# How flat can a negative permittivity be in a SiC-like reststrahlen band?

**Question.** I am modelling a polar film of the SiC kind and want its relative permittivity to stay close to $-1$ inside the reststrahlen band, from 900 to 960 cm⁻¹. My target is $|\varepsilon+1|\le$ 0.2 over that whole interval. I may add lattice resonances, move them and damp them as I like. Does passivity leave room for this, and if not, what limit does it set?

---

**Answer.** Passivity rules the target out for the following model. Its background permittivity below the electronic absorption is an assumed $\varepsilon_b=$ 6.5, and its electronic absorption starts at the compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016). Every passive lattice response then has $\max|\varepsilon+1|\ge$ 0.227 on your interval. The six problems below build this limit from the definition of passivity.

**Conventions.** Fields vary as $e^{-i\omega t}$. The medium is linear, causal and time-invariant, and $\varepsilon$ is the relative permittivity along one principal axis. It is analytic in the upper half-plane $\mathbb C^+$, satisfies $\varepsilon(-z^*)=\varepsilon(z)^*$, and tends to a real $\varepsilon_\infty$ along $z=iy$, $y\to\infty$. The band is $[\omega_1,\omega_2]$ with $0<\omega_1<\omega_2$, and

$$\omega_0=\frac{\omega_1+\omega_2}{2},\qquad B=\frac{\omega_2-\omega_1}{\omega_0}.$$

The target $\varepsilon_m$ is real with $\varepsilon_m<\varepsilon_\infty$, and $\Delta=\max|\varepsilon(\omega)-\varepsilon_m|$ over the band.

## Problem 1: passivity as a sign condition

Passivity means that the work per volume $\int_{-\infty}^{T}E\,\dot D\,dt$ is non-negative for every field and every $T$. Show that $h(z)=z\,\varepsilon(z)$ has $\operatorname{Im}h\ge0$ in $\mathbb C^+$.

**Solution.** Let $z=x+iy$ with $y>0$, and apply in two separate runs the growing fields

$$E_1=E_0e^{yt}\cos xt,\qquad E_2=E_0e^{yt}\sin xt ,$$

with real $E_0$. They are the real parts of $E_0e^{-izt}$ and $iE_0e^{-izt}$. By causality, $D$ up to time $T$ depends on the field up to $T$ alone, so both runs have the complex response $\varepsilon_0\varepsilon(z)$. Differentiating $D$ brings down $-iz$. With $h=p+iq$ this gives

$$\dot D_1=\varepsilon_0E_0e^{yt}(q\cos xt-p\sin xt),\qquad
\dot D_2=\varepsilon_0E_0e^{yt}(p\cos xt+q\sin xt).$$

In the sum of the two powers the terms with $p$ cancel:

$$E_1\dot D_1+E_2\dot D_2=\varepsilon_0E_0^2\,q\,e^{2yt}.$$

The total work is therefore $\varepsilon_0E_0^2\,q\,e^{2yT}/(2y)$. Each run contributes a non-negative amount, so $q=\operatorname{Im}h(z)\ge0$.

## Problem 2: the Herglotz representation

Show that

$$h(z)=a+bz+\int_{-\infty}^{\infty}\left(\frac1{x-z}-\frac{x}{1+x^2}\right)d\mu(x),\qquad \mu\ge0,$$

with $b=\varepsilon_\infty$ and $a=0$, and deduce a formula for $\varepsilon$ itself.

**Solution.** The Riesz–Herglotz theorem covers a function $F$ that is analytic in the unit disc with $\operatorname{Re}F\ge0$. It states that

$$F(w)=i\operatorname{Im}F(0)+\int\frac{e^{i\theta}+w}{e^{i\theta}-w}\,d\sigma(\theta)$$

with a finite measure $\sigma\ge0$ on the circle. Map the half-plane to the disc by $w=(z-i)/(z+i)$ and set $F=-ih$, so that $\operatorname{Re}F=\operatorname{Im}h\ge0$. Points of the circle other than $1$ correspond to real $x$ through $e^{i\theta}=(x-i)/(x+i)$. For them

$$i\,\frac{e^{i\theta}+w}{e^{i\theta}-w}=\frac{1+xz}{x-z}
=(1+x^2)\left(\frac1{x-z}-\frac{x}{1+x^2}\right).$$

At the remaining point, $e^{i\theta}=1$, the same expression equals $z$. Hence $b=\sigma(\{1\})\ge0$, $d\mu=(1+x^2)\,d\sigma$ and $a=\operatorname{Re}h(i)$. Since $\sigma$ is finite, $\int d\mu/(1+x^2)<\infty$.

*The coefficient $b$.* Divide $h(iy)$ by $iy$. The integrand with respect to $\sigma$ becomes $(1+ixy)/[iy(x-iy)]$. Its modulus is at most 1 for $y\ge1$, and it tends to zero for each $x$. By dominated convergence $h(iy)/(iy)\to b$, and the left side is $\varepsilon(iy)\to\varepsilon_\infty$. So $b=\varepsilon_\infty$.

*The symmetry.* From $\varepsilon(-z^*)=\varepsilon(z)^*$ follows $h(-z^*)=-h(z)^*$. At $z=i$ this makes $h(i)$ imaginary, so $a=0$. It also makes $\operatorname{Im}h(x+iy)$ even in $x$. The Stieltjes inversion formula obtains $\mu$ as the limit of $\operatorname{Im}h(x+iy)\,dx/\pi$ for $y\to0^+$, so $\mu$ is even too. Averaging the integrand over $x$ and $-x$ removes the term $x/(1+x^2)$ and leaves $z/(x^2-z^2)$. Division by $z$ gives

$$\boxed{\;\varepsilon(z)=\varepsilon_\infty+\int_{-\infty}^{\infty}\frac{d\mu(x)}{x^2-z^2}\;}$$

Where $\varepsilon$ is continuous up to the real axis, $d\mu=\omega\operatorname{Im}\varepsilon(\omega)\,d\omega/\pi$, so $\mu$ records where the medium absorbs.

## Problem 3: the bound for a lossless band

Let $\mu$ vanish on an open set that contains the band and its mirror image. Let it also vanish for $|x|<\Omega$, where $0\le\Omega<\omega_1$. Bound $\Delta$ from below, and find a medium that attains the bound.

**Solution.** Write $s=\omega^2$ and consider $G(s)=(s-\Omega^2)(\varepsilon-\varepsilon_m)$ on the band. Each part of $\mu$ enters through a kernel with the derivative

$$\frac{d}{ds}\,\frac{s-\Omega^2}{x^2-s}=\frac{x^2-\Omega^2}{(x^2-s)^2}\ge0 ,$$

because $\mu$ has no mass at $|x|<\Omega$. Therefore $G'(s)\ge\varepsilon_\infty-\varepsilon_m$. Integrate over the band and use $|\varepsilon-\varepsilon_m|\le\Delta$ at its two edges:

$$(\omega_2^2-\Omega^2)\Delta+(\omega_1^2-\Omega^2)\Delta\;\ge\;G(\omega_2^2)-G(\omega_1^2)\;\ge\;(\varepsilon_\infty-\varepsilon_m)(\omega_2^2-\omega_1^2).$$

Hence

$$\boxed{\;\Delta\ge(\varepsilon_\infty-\varepsilon_m)\,\frac{\omega_2^2-\omega_1^2}{\omega_1^2+\omega_2^2-2\Omega^2}\;}$$

If nothing is known about absorption below the band, set $\Omega=0$. With $\omega_{1,2}=\omega_0(1\mp B/2)$ the result reads

$$\Delta\ge(\varepsilon_\infty-\varepsilon_m)\frac{B}{1+B^2/4}\ge(\varepsilon_\infty-\varepsilon_m)\frac{B}{1+B/2}.$$

The second inequality holds because $\omega_1>0$ means $B<2$, so that $B^2/4<B/2$.

*A medium that attains it.* Put $a_j=\omega_j^2-\Omega^2$ and take one undamped resonance at $\Omega$:

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{S}{\omega^2-\Omega^2},\qquad S=2(\varepsilon_\infty-\varepsilon_m)\frac{a_1a_2}{a_1+a_2}.$$

This $\varepsilon$ increases through the band. Its deviations from $\varepsilon_m$ at the edges are $\mp(\varepsilon_\infty-\varepsilon_m)(a_2-a_1)/(a_1+a_2)$, which is the boxed bound with either sign. No larger constant can therefore stand in the box under these premises.

## Problem 4: the bound when the band may absorb

Now let $\mu$ be any measure allowed by Problem 2, and let $\varepsilon$ be continuous up to the real axis on the band. Show that the last bound of Problem 3 survives with a factor $1/2$.

**Solution.** With absorption in the band, $G$ is no longer a real increasing function. An angle takes over its role. Let

$$g(z)=z\,[\varepsilon(z)-\varepsilon_m],\qquad \kappa=\varepsilon_\infty-\varepsilon_m>0 .$$

The representation gives $\operatorname{Im}h\ge\varepsilon_\infty\operatorname{Im}z$, so $\operatorname{Im}g\ge\kappa\operatorname{Im}z>0$ in $\mathbb C^+$. Choose a number $D$ larger than $\max|g|$ on the band and define

$$u(z)=\frac1\pi\operatorname{Im}\log\frac{g(z)-D}{g(z)+D}.$$

This is the angle under which the segment $[-D,D]$ is seen from the point $g(z)$, divided by $\pi$. It is harmonic in $\mathbb C^+$ and lies between 0 and 1.

*Step 1: $u$ is large near the band.* For any $w$,

$$\operatorname{Re}\frac{w-D}{w+D}=\frac{|w|^2-D^2}{|w+D|^2}.$$

If $|w|<D$ and $\operatorname{Im}w>0$, the real part is negative and the angle exceeds $\pi/2$. By continuity $|g(x+i\delta)|<D$ for all $x$ in the band once $\delta>0$ is small enough, so $u(x+i\delta)>1/2$ there. The symmetry $g(-z^*)=-g(z)^*$ gives the same on the mirror band.

*Step 2: $u$ is small high up.* On the imaginary axis $g(iy)=iY$ with real $Y=y[\varepsilon(iy)-\varepsilon_m]$. The angle is then $2\arctan(D/Y)$, and since $Y/y\to\kappa$,

$$\lim_{y\to\infty}y\,u(iy)=\frac{2D}{\pi\kappa}.$$

*Step 3: Poisson's formula connects the two.* A bounded harmonic function in the half-plane above the line $\operatorname{Im}z=\delta$ is the Poisson integral of its values on that line. Keep the two bands, drop the rest, which is non-negative, and let $\delta\to0$:

$$u(iy)\ge2\cdot\frac12\cdot\frac1\pi\int_{\omega_1}^{\omega_2}\frac{y\,dx}{x^2+y^2}.$$

Multiply by $y$ and let $y\to\infty$. The right side tends to $(\omega_2-\omega_1)/\pi$, so

$$\frac{2D}{\pi\kappa}\ge\frac{\omega_2-\omega_1}{\pi}
\quad\Longrightarrow\quad D\ge\frac{\kappa}{2}(\omega_2-\omega_1).$$

*Step 4: back to $\varepsilon$.* Let $D$ decrease to $\max|g|$, which is at most $\omega_2\Delta$. With $\omega_2=\omega_0(1+B/2)$,

$$\boxed{\;\max_{\omega_1\le\omega\le\omega_2}|\varepsilon(\omega)-\varepsilon_m|\ge\frac12\,(\varepsilon_\infty-\varepsilon_m)\,\frac{B}{1+B/2}\;}$$

*Where the factor comes from.* In a lossless band $g$ is real with $|g|<D$. Seen from a point on the segment itself the angle is $\pi$, so $u\to1$ instead of $u>1/2$. The same four steps then return $(\varepsilon_\infty-\varepsilon_m)B/(1+B/2)$ without the half.

## Problem 5: which $\varepsilon_\infty$ belongs in the bound?

Let the limit at infinite frequency be $\varepsilon_\infty=1$. Suppose that $\mu$ is a lattice part plus an electronic part, the latter confined to $|x|\ge\Omega_g>\omega_2$. Show that the background permittivity $\varepsilon_b$ can take the place of $\varepsilon_\infty$, and find the price.

**Solution.** Let $\mu_e$ be the electronic part and define

$$e(\omega)=\int\frac{d\mu_e(x)}{x^2-\omega^2},\qquad \varepsilon_b=1+e(0).$$

For $\omega\le\omega_2$ every $x$ in this integral satisfies

$$0\le\frac1{x^2-\omega^2}-\frac1{x^2}=\frac1{x^2}\,\frac{\omega^2}{x^2-\omega^2}\le\frac1{x^2}\,\frac{\omega_2^2}{\Omega_g^2-\omega_2^2}.$$

Integration over $\mu_e$ gives

$$0\le e(\omega)-e(0)\le\eta,\qquad \eta=(\varepsilon_b-1)\frac{\omega_2^2}{\Omega_g^2-\omega_2^2}.$$

*Absorbing band.* The function $\tilde\varepsilon=\varepsilon-e(\omega)+e(0)$ equals $\varepsilon_b$ plus the lattice part. It has the representation of Problem 2 with $\varepsilon_b$ in place of $\varepsilon_\infty$, so Problem 4 applies to it. By the triangle inequality, for $\varepsilon_m<\varepsilon_b$,

$$\Delta\ge\frac12(\varepsilon_b-\varepsilon_m)\frac{B}{1+B/2}-\eta .$$

*Lossless band.* Here there is no price. The electronic part adds to $G'(s)$ the amount $e+(s-\Omega^2)\,de/ds$. Since $e$ increases with $s$ below $\Omega_g^2$, this is at least $e(0)$. Hence $G'\ge\varepsilon_b-\varepsilon_m$, and the bounds of Problem 3 hold with $\varepsilon_b$ in place of $\varepsilon_\infty$.

## Problem 6: the reststrahlen band

Apply the results to $\varepsilon_m=-1$ between 900 and 960 cm⁻¹, with the model stated at the top. For the lattice with a lowest resonance, place that resonance at an assumed $\tilde\nu_{TO}=$ 800 cm⁻¹.

**Solution.** Ratios of frequencies equal ratios of wavenumbers $\tilde\nu$, so wavenumbers can be inserted directly. The fractional bandwidth is $B=$ 0.0645, and $\varepsilon_b-\varepsilon_m=$ 7.50.

*The electronic correction.* The upper band edge has the photon energy $hc\tilde\nu_2=$ 0.119 eV. With $\hbar\Omega_g$ equal to the gap of 3.26 eV, Problem 5 gives $\eta=$ 0.00734.

*The limits.* They depend on what the lattice is allowed to do:

| Lattice response | Lower limit on the largest deviation from $-1$ |
|---|---|
| any passive one, absorption in the band allowed | 0.227 |
| lossless in the band, resonances anywhere outside it | 0.483 |
| lossless in the band, no resonance below $\tilde\nu_{TO}$ | 1.85 |

The first row uses Problem 5 for an absorbing band. The second and third use Problem 3 with $\Omega=0$ and with $\Omega$ at $\tilde\nu_{TO}$. All three exceed the wanted 0.2, so neither added resonances nor damping can meet the target.

The third row also exceeds 1. In a lossless band $\varepsilon$ is real, and staying between $-2$ and $0$ would require a deviation below 1. A lattice whose lowest resonance is at $\tilde\nu_{TO}$ therefore cannot hold $\varepsilon$ between these values over the whole band.

*A single damped oscillator as a check.* Take

$$\varepsilon=\varepsilon_b\,\frac{\tilde\nu_{LO}^2-\tilde\nu^2-i\gamma\tilde\nu}{\tilde\nu_{TO}^2-\tilde\nu^2-i\gamma\tilde\nu}$$

with assumed $\tilde\nu_{LO}=$ 970 cm⁻¹ and $\gamma=$ 5 cm⁻¹. At the lower band edge $|\varepsilon+1|=$ 4.01. Its maximum over the band is at least that large, which agrees with the first row.

*The bandwidth you can ask for.* Keep the upper edge at $\tilde\nu_2$ and the tolerance $\delta=$ 0.2, and solve the bounds for the width. For an absorbing band,

$$\tilde\nu_2-\tilde\nu_1\le\frac{2\tilde\nu_2(\delta+\eta)}{\varepsilon_b-\varepsilon_m},$$

which is 53.1 cm⁻¹. For a lossless band with $\Omega=0$,

$$\tilde\nu_2-\tilde\nu_1\le\tilde\nu_2\left(1-\sqrt{\frac{\varepsilon_b-\varepsilon_m-\delta}{\varepsilon_b-\varepsilon_m+\delta}}\right),$$

which is 25.3 cm⁻¹. Your interval is 60 cm⁻¹ wide, more than either. These widths are necessary conditions for the model: a wider band is excluded, while a narrower one is not thereby shown to be reachable with a given set of resonances.

How wide can the band be before passivity rules out your tolerance? The plot shows the lower limits for an absorbing band and for a lossless one with $\Omega=0$ against the width, with the upper edge fixed at 960 cm⁻¹, $\varepsilon_b=$ 6.5 and the gap at 3.26 eV. The lossless limit crosses the tolerance of 0.2 at 25.3 cm⁻¹ and the absorbing one at 53.1 cm⁻¹, both short of the width you ask for.

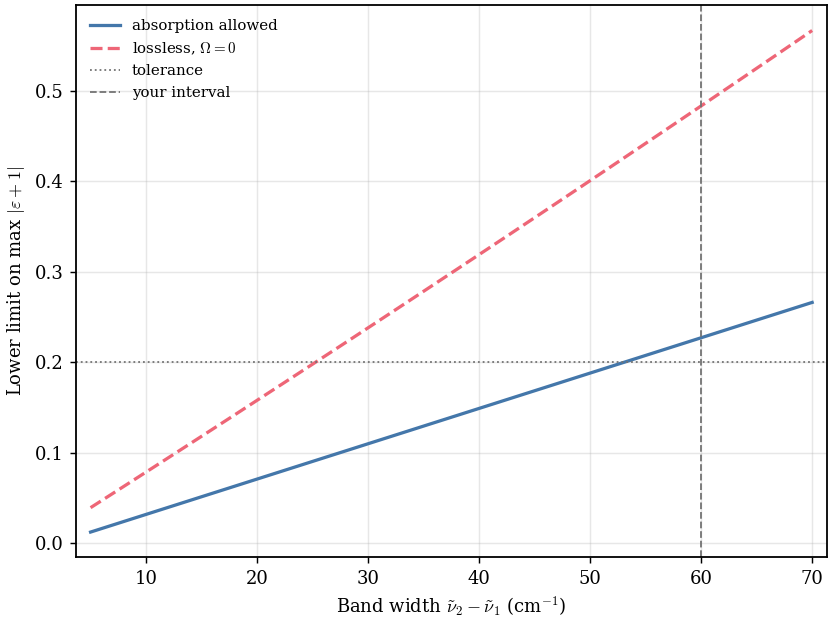

